Capture by a one-mode oxide trap: an office-hours dialogue

Student: An electron drops into a trap in a gate oxide. The energy difference fixes how many phonons come out. Why do I need a distribution?

Lecturer: Energy conservation fixes the phonon number p once the electron's starting energy is fixed. It does not fix the strength of that channel. Take one reservoir orbital at energy ε, one trap orbital and one harmonic mode of energy ħω. Let a be the lowering operator of the mode while the trap is empty, and drop the zero-point energy, which is the same in both charge states. The two lattice Hamiltonians are

H₀ = ε + ħω a†a (electron in the reservoir),
H₁ = E + ħω (a† − √S)(a − √S) (electron in the trap).

E is the relaxed trap level and S is the Huang–Rhys factor.

Student: I was told the coupling is linear. That looks like a square.

Lecturer: Multiply it out: H₁ = E + Sħω + ħω a†a − √S ħω(a + a†). The coupling is linear, the frequency is unchanged, and the unrelaxed level lies Sħω above the relaxed one. The levels of H₁ are therefore E + kħω with k = 0, 1, 2, …

Starting with m quanta and ending with k, we call p = k − m the net number of emitted phonons. A negative p means net absorption. Energy conservation reads ε − E = pħω.

Student: And the strength?

Lecturer: Let the electronic matrix element V be independent of the lattice coordinate, which is the Condon premise, and work to lowest order in V. The strength is then V² times a squared lattice overlap. Define D(γ) = exp(γa† − γ*a) and D = D(√S). The displaced states are D|k⟩, so

F(m→k) = |⟨m|D|k⟩|².

With the mode in thermal equilibrium before capture, level m has probability P(m) = (1 − x)xᵐ, where x = exp(−ħω/kT) = n/(n + 1), and n = 1/[exp(ħω/kT) − 1] is the mean occupation. The Condon weight is

W(p) = Σₘ P(m) F(m→m + p),

where the sum includes those m for which m + p ≥ 0.

Student: From the ground level I get a Poisson distribution, exp(−S)Sᵏ/k!. Surely each excited level gives a shifted copy, and heat merely blends the copies.

Lecturer: Test that on the transition 1→1. Write D = exp(−S/2) exp(√S a†) exp(−√S a). The right factor turns |1⟩ into |1⟩ − √S|0⟩, and the middle factor turns ⟨1| into ⟨1| + √S⟨0|. Hence

F(0→0) = exp(−S),
F(1→1) = exp(−S)(1 − S)².

At S = 1 the second weight vanishes, while the Poisson weight at p = 0 does not. The overlap of two oscillating wavefunctions can cancel, so the copies are not Poisson.

Student: Then the thermal sum must be a mess of polynomials.

Lecturer: It closes if you sum over p with a phase first. Let G(θ) = Σₚ W(p) exp(ipθ). With N = a†a and angle brackets for the thermal average,

G(θ) = ⟨D exp(iθN) D† exp(−iθN)⟩.

The phase factors rotate the displacement: exp(iθN) D† exp(−iθN) = D(−√S exp(iθ)). Two displacements combine as

D(γ)D(δ) = D(γ + δ) exp[(γδ* − γ*δ)/2].

Here the extra factor is exp(iS sin θ), and the total displacement has squared size y = 2S(1 − cos θ).

Student: You still need the thermal average of that last displacement.

Lecturer: Its diagonal element in level m is exp(−y/2)Lₘ(y), with Lₘ the Laguerre polynomial. The generating function Σₘ xᵐLₘ(y) = exp[−xy/(1 − x)]/(1 − x), together with x/(1 − x) = n, gives exp[−y(n + 1/2)]. Therefore

G(θ) = exp[iS sin θ − S(2n + 1)(1 − cos θ)]
= exp{S(n + 1)[exp(iθ) − 1] + Sn[exp(−iθ) − 1]}.

Student: The last line looks like two Poisson distributions after all.

Lecturer: Yes, but for a difference of counts. One count has mean S(n + 1), the other has mean Sn, they are independent, and p is the first minus the second. This is a statement about the probabilities; it does not assign a time order to phonon events. For p ≥ 0, collect all pairs with difference p:

W(p) = exp[−S(2n + 1)] Σₗ [S(n + 1)]ᵖ⁺ˡ (Sn)ˡ / [(p + l)! l!], l = 0, 1, 2, …

Take out the factor [(n + 1)/n]^(p/2). What remains in the sum is [S√(n(n + 1))]^(p + 2l)/[(p + l)! l!], which is the power series of the modified Bessel function Iₚ. So

W(p) = exp[−S(2n + 1)] [(n + 1)/n]^(p/2) Iₚ(2S√(n(n + 1))).

For negative p the same pairing, with the two counts exchanged, gives the same formula because I₋ₚ = Iₚ for integer p.

Student: I'd like to catch an error without trusting a generating function. Is there a check I can do by hand?

Lecturer: Keep W(0) to first order in n. The populations are P(0) ≈ 1 − n and P(1) ≈ n, and higher levels enter at order n². Your two overlaps give

W(0) ≈ exp(−S)[1 − n + n(1 − S)²] = exp(−S)[1 + n(S² − 2S)].

In the Bessel formula, the exponential contributes −2Sn and I₀ contributes +S²n. The results match, including the interference in the 1→1 overlap.

Student: Fine at small n. Now give me a trap with a mode that is thermally excited.

Lecturer: Take a model oxide trap with an assumed mode energy of 30 meV and an assumed S = 4, at 300 K. Then n = 0.4563, and the Bessel argument is 6.522. For the direct calculation use, for p ≥ 0,

F(m→m + p) = exp(−S) Sᵖ m!/(m + p)! [Lₘ⁽ᵖ⁾(S)]²,

where Lₘ⁽ᵖ⁾ is the associated Laguerre polynomial. The overlap is symmetric, F(m→k) = F(k→m), which covers net absorption.

Student: But you can't sum infinitely many starting levels on a computer.

Lecturer: Stop at m = 30. Every F is at most 1, so the omitted part of any W(p) is at most the omitted population, x^(30 + 1) = 2.4 × 10⁻¹⁶. Here are the direct sum, the closed formula and the zero-temperature weight:

p = −2: direct 0.011605; formula 0.011605; zero temperature 0
p = 0: direct 0.051586; formula 0.051586; zero temperature 0.018316
p = 4: direct 0.14546; formula 0.14546; zero temperature 0.19537
p = 10: direct 0.014969; formula 0.014969; zero temperature 0.0052925

The first column knows about individual oscillator levels. The second knows about S and n alone. They give the same weights.

Student: I could have saved the Bessel function. Put S(2n + 1) in place of S in the zero-temperature Poisson formula. That makes the line broader.

Lecturer: It also moves the line. Replace iθ by u in ln G and differentiate at u = 0. The first derivative is the mean and the second is the variance:

mean of p = S(n + 1) − Sn = S,
variance of p = S(n + 1) + Sn = S(2n + 1).

Your substitution gets the variance right but makes the mean S(2n + 1) too. In this model that is 7.651 instead of 4. It also gives p = 0 the weight 4.76 × 10⁻⁴, which is too small by the factor I₀(2S√(n(n + 1))) = 108.4, and it forbids net absorption altogether.

Student: A hot lattice gives phonons back more easily. Shouldn't the mean number emitted fall?

Lecturer: Both processes are stimulated. The two means S(n + 1) and Sn grow by the same amount as n grows, so their difference stays S. What favours emission is the ratio of opposite channels. Since I₋ₚ = Iₚ,

W(−p)/W(p) = [n/(n + 1)]ᵖ = exp(−pħω/kT).

For p = 2 in our model the ratio is 0.09818. The spontaneous part, the 1 in n + 1, is what makes it less than one.

Student: Now the leakage question. If I heat the oxide, does capture get faster?

Lecturer: That depends on where the electrons start. For a continuum of reservoir orbitals with the same V, let g(ε) be the density of occupied orbitals per unit energy. The golden-rule capture rate into the empty trap is

R = (2π/ħ) V² Σₚ g(E + pħω) W(p).

If g is confined to a narrow window around E + 10ħω, that is 300 meV above the relaxed trap level, the p = 10 term alone survives. With g and V held fixed, its rate at 300 K is 2.83 times its zero-temperature value. Move the window to p = 4 and the factor becomes 0.745.

Student: So the same heating speeds up one capture path and slows down another?

Lecturer: In this model, yes. The weights sum to 1, since G(0) = 1. Heating spreads them about the fixed mean S, taking weight from p = 4 and adding it at p = 10. If g were the same at every energy E + pħω and independent of temperature, R would be (2π/ħ)V²g at every temperature.

The capture rate divided by its zero-temperature value is plotted against temperature for narrow windows at p = 4 and p = 10, with ħω = 30 meV, S = 4, g and V held fixed. Heating raises the p = 10 curve above one and lowers the p = 4 curve below it.

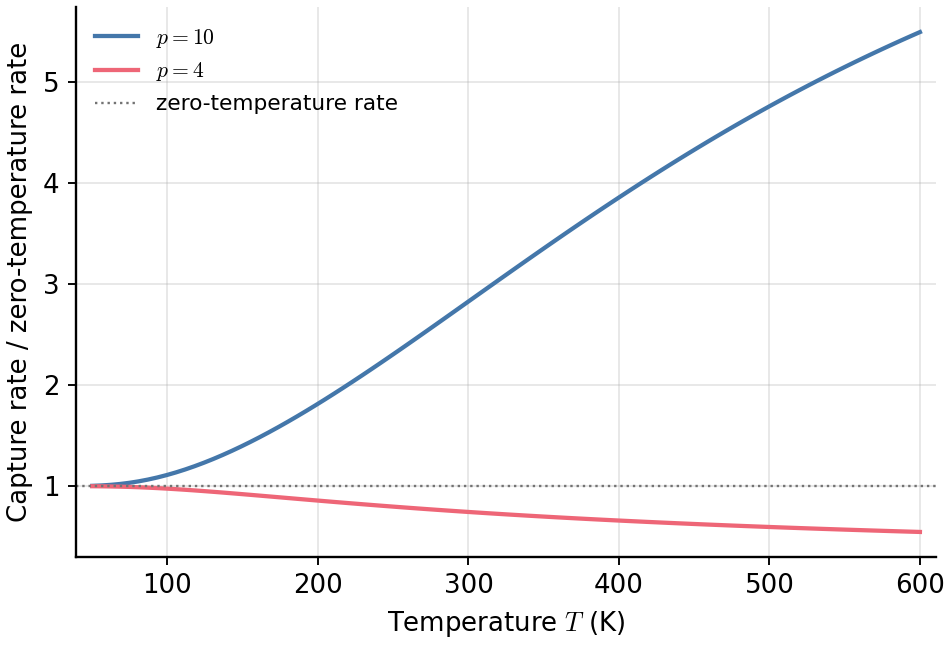

Student: And an electron whose energy lies halfway between two of those steps?

Lecturer: It has no channel here. With a single undamped mode, ε − E must equal an integer times ħω, and we kept the lowest order in V. Within those premises the line shape is a comb with spacing ħω, and W(p) is the weight of each tooth.

Student: Then let me state what I would need to compute one tooth: S, ħω, the temperature and p. No list of starting levels.

Lecturer: Right. The thermal sum over starting levels is already contained in n and Iₚ. As n → 0, [(n + 1)/n]^(p/2) Iₚ(2S√(n(n + 1))) tends to Sᵖ/p! for p ≥ 0 and to zero for p < 0, so your first Poisson distribution returns.